> My O/O₂/argon plasma model uses mixture-averaged diffusion, and the mass fluxes don't sum to zero. About 80% of my oxygen species are atoms. Which fix should I use?

Choose by the worst error among the three species. The plot below tests the options where the true fluxes are known: O atoms recombine on a wall, O₂ returns with equal and opposite mass flux, and argon has no net flux. The concentration gradients are the exact ones for those fluxes, from the Stefan–Maxwell equations.

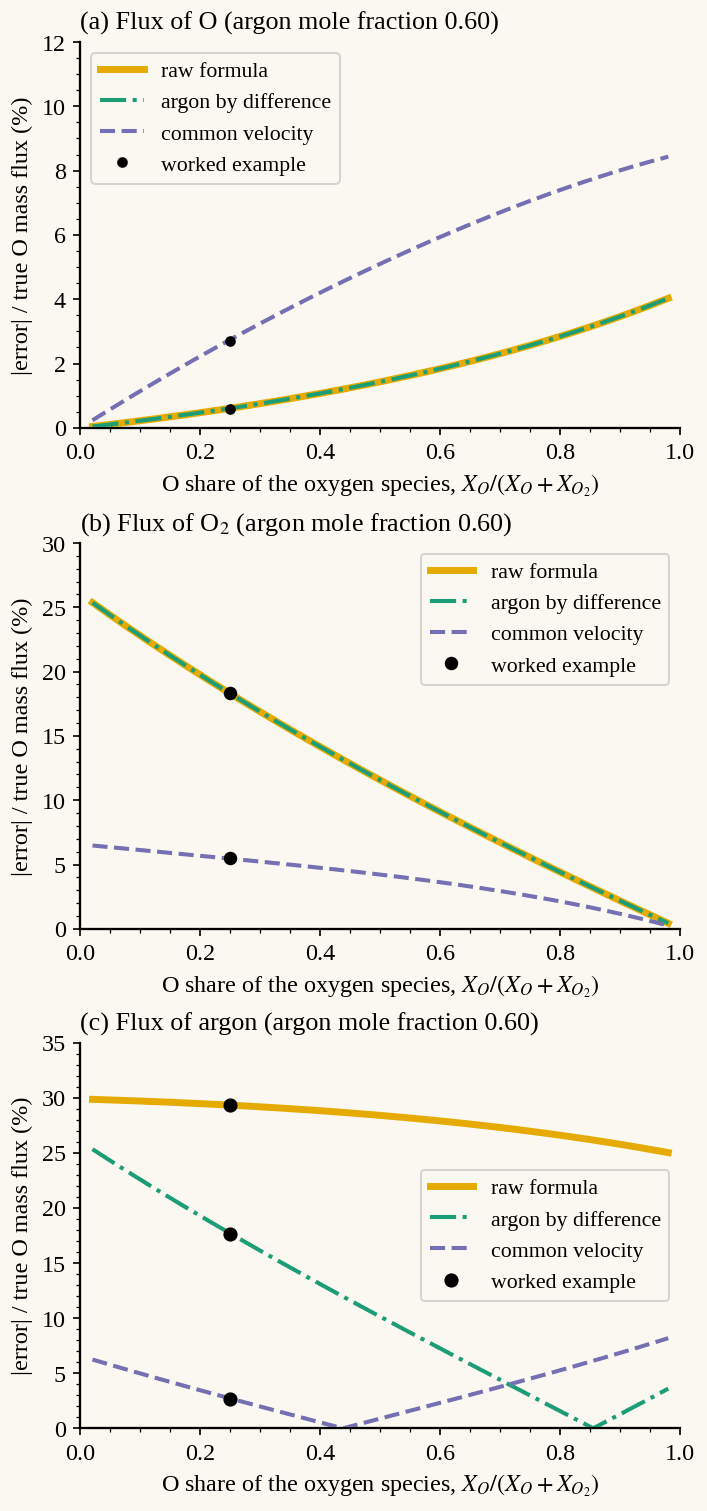

- **Raw formula:** enough if you only want the O flux. In (a) it coincides with the teal curve, below the dashed one. Don't use it for the full mass balance.
- **Argon by difference:** keep the O and O₂ fluxes and give argon whatever makes the sum zero.
- **Common velocity:** add one velocity to all species, chosen to make the sum zero.

For the last two, go up from your share in every panel and note each method's highest value. At 0.8, argon by difference does worst on O₂, about 4.5%; common velocity does worst on O, about 7.5%. **Use argon by difference.**

At a share of 0.5 the choice reverses: about 11.5% against 5%. To find the switch, look for the share at which teal in (b) has the same height as dashed in (a). The teal–dashed crossing in (c) lies close by, so judging by argon alone gives nearly the same rule.

Don't choose by where teal touches zero in (c), though. Read the teal heights in (a) and (b) at that share: they match. The formula overestimates the O flow to the wall and the O₂ flow back by equal amounts, so argon comes out right while both of the others are wrong.

All this is for 60% argon and rough diffusion coefficients. If yours differ, recompute the curves before relying on the switch point, especially if your share is near it.